# C49 to C54 TiSi$_2$: activation energy, prefactor and Avrami exponent from resistance ramps

## Data and premises

I have five ramps of a C49 TiSi$_2$ film, each at a constant heating rate $h$, with the resistance recorded in situ. All readings are made for the exercise and rounded as data are. $T_p$ is the temperature at which the normalised resistance signal changes fastest.

| Run | $h$ (K/s) | $T_p$ (K) |
|---|---|---|
| 1 | 1 | 961 |
| 2 | 3 | 982 |
| 3 | 10 | 1009 |
| 4 | 30 | 1032 |
| 5 | 100 | 1062 |

From run 3 I also have three readings inside the transition:

- The signal passes 1/4 at $T_a$ = 995.5 K.
- It passes 3/4 at $T_b$ = 1012.5 K.
- At the peak it stands at $X_p$ = 0.62.

The stated standard errors are $\sigma_T$ = 1 K for each peak temperature and $s$ = 0.5 K for a temperature read within one run. I treat all these errors as independent.

My premises are these. The signal, corrected for the temperature dependence of each phase and scaled to run from 0 to 1, equals the transformed fraction $X$. The fraction obeys

$$X = 1-e^{-\theta^n},\qquad \theta=\int k\,dt,\qquad k=k_0e^{-B/T},\qquad B=\frac{E}{k_B},$$

with constant $n>0$, $k_0$ and $E$. Here $E$ is an energy per particle; a molar energy divided by $R$ gives the same $B$. I extend the ramp integral down to 0 K. The unknowns are $E$, $k_0$ and $n$.

## What the peak says

With $dt=dT/h$ and the substitution $v=B/T'-B/T$, the integral becomes

$$\theta(T)=\frac1h\int_0^T k(T')\,dT'=\frac{kT^2}{hB}\,G(z),\qquad G(z)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/z)^2},\qquad z=\frac BT .$$

For $w>0$ we have $1-2w<(1+w)^{-2}<1$. Hence $1-2/z<G<1$, and $G\to1$ when $E\gg k_BT$.

The transformation rate is $dX/dt=n\theta^{n-1}k\,e^{-\theta^n}$. I set its logarithmic time derivative to zero:

$$(n-1)\frac k\theta+\frac{hB}{T^2}-n\theta^{n-1}k=0 .$$

Multiplying by $\theta/k$ and using $hB\theta/(kT^2)=G$ gives

$$n\,\theta_p^n=n-1+G,\qquad k(T_p)=\frac{hB}{T_p^2}\,\frac{\theta_p}{G}.$$

There is one such point. As $T$ rises from zero, $n\theta^n$ climbs from 0 without bound, while $n-1+G$ starts at $n$ and falls. The rate grows before the crossing and drops after it, so the crossing is the maximum.

To leading order $G=1$, so $\theta_p=1$ and

$$k(T_p)=\frac{hE}{k_BT_p^2},\qquad X(T_p)=1-\frac1e .$$

Neither statement contains $n$. The peak temperatures therefore give me $E$ and $k_0$, and I need the shape of the transition for $n$.

## Fitting $E$ and $k_0$

I take the logarithm of the peak condition and define

$$x_i=\frac1{T_i},\qquad y_i=\ln\!\left(\frac{h_i}{T_i^2}\cdot 1\ \mathrm{K\,s}\right),\qquad y=b-Bx,\qquad b=\ln\!\left(\frac{k_0}{B}\cdot1\ \mathrm{K\,s}\right).$$

A least-squares line with equal weights has

$$B=-\frac{\sum(x_i-\bar x)(y_i-\bar y)}{S},\qquad S=\sum(x_i-\bar x)^2,\qquad b=\bar y+B\bar x .$$

The data give $B$ = 4.451 × 10⁴ K, and so

- $E$ = 3.84 eV, or 370 kJ/mol;
- $k_0$ = 6.4 × 10¹⁸ s$^{-1}$.

In run 3 the ratio $E/(k_BT_p)$ is 44.1, which I need below for the next order.

## Carrying the peak errors through

A temperature error moves both coordinates of a point: $dx_i=-dT_i/T_i^2$ and $dy_i=-2\,dT_i/T_i$. Let $r_i=y_i-b+Bx_i$ be the residual. At a fixed line,

$$dr_i=-g_i\,dT_i,\qquad g_i=\frac{B}{T_i^2}+\frac2{T_i}.$$

Thus $-r_i/g_i$ is, to first order, the measured peak temperature minus the fitted one:

| Run | Measured minus fitted (K) |
|---|---|
| 1 | 0.6 |
| 2 | -0.8 |
| 3 | 0.6 |
| 4 | -1.0 |
| 5 | 0.7 |

The sum of their squares over $\sigma_T^2$ is 2.7. It lies below 3, the number of degrees of freedom (five points, two fitted constants), so the scatter gives me no reason to enlarge $\sigma_T$.

Next I differentiate the slope formula itself. Both the shift of $y_i$ and the shift of $x_i$ enter, and the result is

$$D_i\equiv\frac{\partial B}{\partial T_i}=\frac{(x_i-\bar x)g_i+r_ix_i^2}{S}.$$

Since $\ln k_0$ equals $b+\ln B$ up to a constant, and $b=\bar y+B\bar x$,

$$\frac{\partial\ln k_0}{\partial T_i}=-\frac{g_i}{5}+\left(\bar x+\frac1B\right)D_i .$$

Independent errors add in quadrature:

$$\sigma_E=k_B\sigma_T\sqrt{\sum D_i^2},\qquad \sigma_{\ln k_0}=\sigma_T\sqrt{\sum\left(\frac{\partial\ln k_0}{\partial T_i}\right)^2}.$$

I obtain $\sigma_E$ = 0.051 eV and $\sigma_{\ln k_0}$ = 0.59. One standard error in $\ln k_0$ multiplies or divides $k_0$ by 1.8.

The two errors are tied together. At the fixed temperature $\bar T=1/\bar x$ = 1008 K,

$$d\ln k(\bar T)=d\ln k_0-\bar x\,dB=\sum\left(-\frac{g_i}5+\frac{D_i}{B}\right)dT_i .$$

The large term $\bar xD_i$ has cancelled. The rate there is $k(\bar T)$ = 0.428 s$^{-1}$ with a standard error of 0.023 in its logarithm, less than a tenth of that of $\ln k_0$. When I quote $k_0$ I must therefore quote the matching $E$ with it.

## Errors shared by the runs

An error common to all runs adds with its sign, not in quadrature. If every reading is too high by $\delta$, then $\Delta E=k_B\delta\sum D_i$. For closely spaced $x_i$ I expand $g_i=Bx_i^2+2x_i$ about $\bar x$ and keep the linear term, which gives

$$\Delta E\approx 2\left(\frac{E}{\bar T}+k_B\right)\delta .$$

For an assumed offset of 5 K, the full sum gives $\Delta E$ = 0.039 eV.

A thermometer lag acts differently. With a lag time $\tau$ the reading in run $i$ is low by $\tau h_i$, so

$$\Delta E=-k_B\tau\sum D_ih_i .$$

An assumed $\tau$ = 0.01 s gives 0.033 eV. The sign is positive: the lag makes the fitted $E$ too high, because it compresses the spread of the peak temperatures. For these assumed values each shared error is smaller than $\sigma_E$.

## The exponent from the width

The fraction gives $\theta^n=-\ln(1-X)$, which is $\ln(4/3)$ at $T_a$ and $\ln4$ at $T_b$. To leading order $\theta\propto T^2e^{-B/T}$ within one run. Taking the ratio of the two readings removes both $k_0$ and $h$:

$$n=\frac{L}{W},\qquad L=\ln\frac{\ln4}{\ln(4/3)},\qquad W=B\left(\frac1{T_a}-\frac1{T_b}\right)+2\ln\frac{T_b}{T_a}.$$

The result is $n$ = 2.00. For the error I use $\partial W/\partial T_b=g(T_b)$, $\partial W/\partial T_a=-g(T_a)$ and $\partial W/\partial B=1/T_a-1/T_b$, with $g(T)=B/T^2+2/T$:

$$\sigma_n=\frac nW\sqrt{s^2\left[g(T_a)^2+g(T_b)^2\right]+\left(\frac1{T_a}-\frac1{T_b}\right)^2\sigma_B^2},\qquad \sigma_B=\frac{\sigma_E}{k_B}.$$

This gives $\sigma_n$ = 0.087. The values $n=1$ and $n=3$ both lie more than five standard errors away.

The transformed fraction $X$ is plotted to leading order against temperature for run 3, with $h$ = 10 K/s, $E$ = 3.84 eV and the matching $k_0$ held fixed, for $n=1$, $n=3$ and the value found from the width. The curves cross at $X=1-1/e$, and the transition narrows as $n$ grows. The readings at $T_a$ and $T_b$ lie close to the curve for the $n$ found here and clearly off the other two, while the reading at the peak lies near all three.

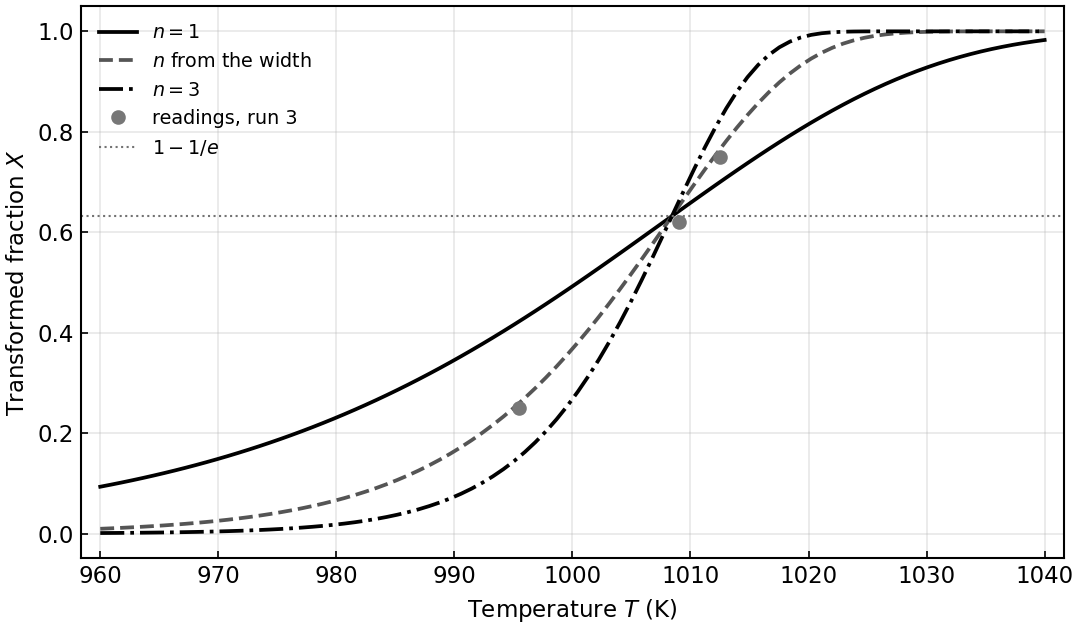

## The next order

I now check whether setting $G=1$ has biased the answer. Expanding the integrand gives $G=1-2/z$ to first order in $1/z$. The two peak relations then become

$$\theta_p^n=1-\frac{2}{nz},\qquad \ln\frac{k(T_p)T_p^2}{hB}=\frac{q}{z},\qquad q=2\left(1-\frac1{n^2}\right).$$

For $n=1$ the correction to the Kissinger relation vanishes at this order. For my $n$ it does not, so I refit the line with $y_i$ replaced by $y_i+qT_i/B$, keeping the first values of $n$ and $B$ inside the correction. For closely spaced points the slope changes by

$$\Delta B\approx\frac{q\bar T^2}{B}.$$

The refit raises $E$ by 3.0 meV and $\ln k_0$ by 0.069. The first is less than a tenth of $\sigma_E$, the second less than a fifth of $\sigma_{\ln k_0}$. I keep the leading-order values.

## The fraction at the peak

The leading-order peak fraction, $1-1/e$ = 0.632, holds for every $n$. With the first correction it becomes 0.624 for the fitted parameters. The reading was 0.62.

To judge the difference I need the slope at the peak. Near it, $\theta=e^u$ with $u=B(T-T_p)/T_p^2$ to leading order, so

$$\frac{dX}{du}=n\,e^{nu-e^{nu}},\qquad \left.\frac{dX}{dT}\right|_{T_p}=\frac{nB}{e\,T_p^2}.$$

A temperature error $s$ thus becomes an error of 0.016 in $X_p$. Both predictions agree with the reading within this error, so $X_p$ supports the model but does not separate the leading order from the next.

## Result

| Parameter | Value | Standard error |
|---|---|---|
| $E$ (eV) | 3.84 | 0.051 |
| $\ln(k_0\cdot1\ \mathrm{s})$ | 43.3 | 0.59 |
| $n$ | 2.00 | 0.087 |

The standard errors contain the independent reading errors; the shared offset and lag are not included, and their effect on $E$ is estimated above.